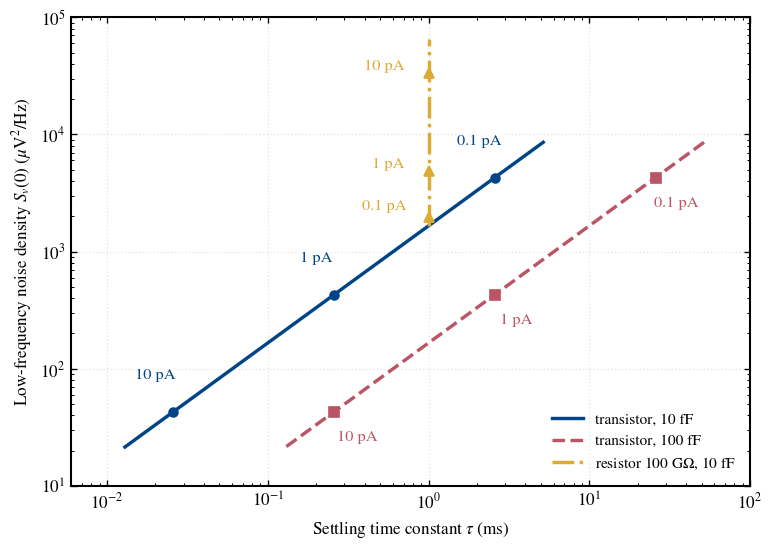

A step of light gives a pixel's settling time $\tau$; a spectrum recorded under steady light gives its low-frequency voltage noise density $S_v(0)$. For a node with one relaxation time, driven by white current noise, the two together fix the total voltage variance:

$$\langle v^2\rangle=\frac{S_v(0)}{4\tau}.$$

On these logarithmic axes, a line of unit slope therefore joins states of equal variance. The curves are calculated at 300 K for small signals and fixed node capacitance $C$, with the transistor load in weak inversion; labels give the photocurrent. Divide the height of the blue 1 pA point by four times its $\tau$: the result is about $0.4\ \text{mV}^2$, which is $kT/C$ for 10 fF. Sliding along the blue line changes both measurements but not this quotient.

Now follow the yellow line down towards darkness. Its foot lies on the blue line. There the resistor is practically in thermal equilibrium, yet the transistor pixel with the same $\tau$ carries a steady photocurrent. Its variance is the same because photon arrivals and load electrons each supply half of $kT/C$. In the resistor, thermal noise already supplies all of it, and photon noise comes on top. The factor by which a triangle stands above the blue line at 1 ms is thus its variance in units of $kT/C$.